Emitter crowding in an npn transistor: the assumption of constant base sheet resistance

1. Geometry and premises

Emitter stripe: width W, length L. One base contact, at x = 0; no lateral current at x = W.
I(x): lateral hole current in the base, counted positive away from the contact. I(0) = IB, I(W) = 0.
J(x): base current density entering the emitter, positive. V(x): splitting of the quasi-Fermi potentials at the junction. VT = kT/q.

Premises:
– Uniform temperature, Boltzmann statistics, equipotential emitter.
– Base current is hole injection into the emitter, so J ∝ exp(V/VT).
– All base current enters through the emitter floor.
– Base sheet resistance R is the same at every x: R = R₀. This is the assumption examined here.

2. Where it enters

Continuity: dI/dx = −L J.
Ohm's law for holes: dV/dx = −R I/L.

Scale: s = 1 − x/W, i = I/IB, j = J W L/IB, g = IB R₀ W/(2 VT L). Then
di/ds = j, i(0) = 0, i(1) = 1,
d(ln j)/ds = 2g i R/R₀.

With R = R₀: dj/ds = 2g i di/ds, hence j = j(0) + g i². Solution:
i = (Z/g) tan(Zs), j = (Z²/g) sec²(Zs), Z tan Z = g, 0 < Z < π/2.

Edge-to-far-side ratio: r₀ = j(1)/j(0) = sec² Z.

Power-defined resistance: rbi = (1/IB²) ∫ R I² dx/L = (R₀W/L) ρ, with
ρ₀ = (tan Z − Z)/(Z tan² Z).

The integration to j(0) + g i² used constant R.

3. Dropping it

Injected electrons bring an equal excess of holes (quasi-neutrality). Take uniform doping N, base thickness w, constant hole mobility μ, electron diffusivity D, and a linear electron profile falling to zero at the collector side.

Electron density at the emitter side: n = J_C w/(qD). Mean excess: n/2. To leading order J_C is proportional to J, so
R = R₀/(1 + εj), R₀ = 1/(qμNw), ε = IC w/(2qDN W L).

ε is the mean excess hole density over N at the mean collector current density. Changes of current gain and diffusivity with injection alter εj at order ε².

New equation: (1 + εj) dj/ds = 2g i di/ds. It integrates to
j + εj²/2 = C + g i².

Positive root, with q₁ = C + g i²:
j = 2q₁/[1 + √(1 + 2εq₁)], so 1/j = 1/q₁ + ε/2 + O(ε²).

C follows from ∫₀¹ di/j = 1. To first order, with C = Y²/g:
Y tan[Y(1 − ε/2)] = g.

Linearise about Y = Z at fixed g:
C = (Z²/g)(1 + εc), c = 2Z/(2Z + sin 2Z).

4. First corrections

Ratio: j = q₁ − εq₁²/2 gives r = (1 + g/C)(1 − εg/2). Insert C:
r = sec² Z · (1 − εK), K = (Z tan Z)/2 + c sin² Z.

Resistance: ρ = ∫₀¹ i² di/[j(1 + εj)], and 1/[j(1 + εj)] = 1/q₁ − ε/2 to first order. Hence
ρ = ρ₀ − εM, M = 1/6 + (c − 1/2) cot² Z.

K and M are positive for 0 < Z < π/2: modulation weakens the crowding and lowers rbi.
Limit Z → 0: K → Z², M → 1/3, ρ₀ → 1/3. The relative fall of rbi tends to ε.

5. Size in a model small-signal transistor

Given: W = 5 μm, IC = 10 mA, T = 300 K.
Assumed model parameters: L = 50 μm, IC/IB = 100, N = 3 × 10¹⁷ cm⁻³, w = 0.25 μm, μ = 200 cm²/(V s), D = 15 cm²/s.

Then:
IB = 0.100 mA
R₀ = 4160 Ω per square
g = 0.805, Z = 0.793
ε = 0.0694

Three levels. "Full" solves ∫₀¹ di/j = 1 numerically, with the linear law R₀/R = 1 + εj taken as the model at every j.

Level | edge/far ratio of J | rbi in Ω
Constant R | 2.030 | 113.2
First order in ε | 1.930 | 105.2
Full | 1.940 | 105.8

First-order fall of the ratio: εK = 4.95 %.
First-order fall of rbi: εM/ρ₀ = 7.05 %.

At the contact edge the full solution has εj = 0.107; at the far side, 0.0550. The sheet resistance is therefore lowest where the current density is highest.

The edge-to-far-side ratio of J is plotted against IC for the three levels, with W = 5 μm, T = 300 K, IC/IB = 100 and the other model parameters held at the values above. The curves merge at low current; as IC rises, constant R increasingly overstates the crowding, while the first-order result falls below the full one.

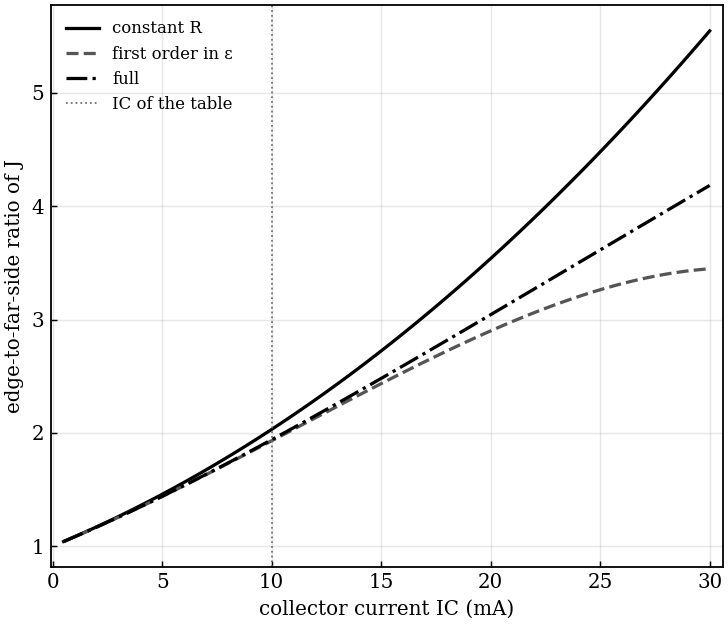

At fixed g the first corrections scale as IC w/(D N W L). Doubling N alone halves ε, but also halves R₀ and g, so Z must be solved again before K and M are used.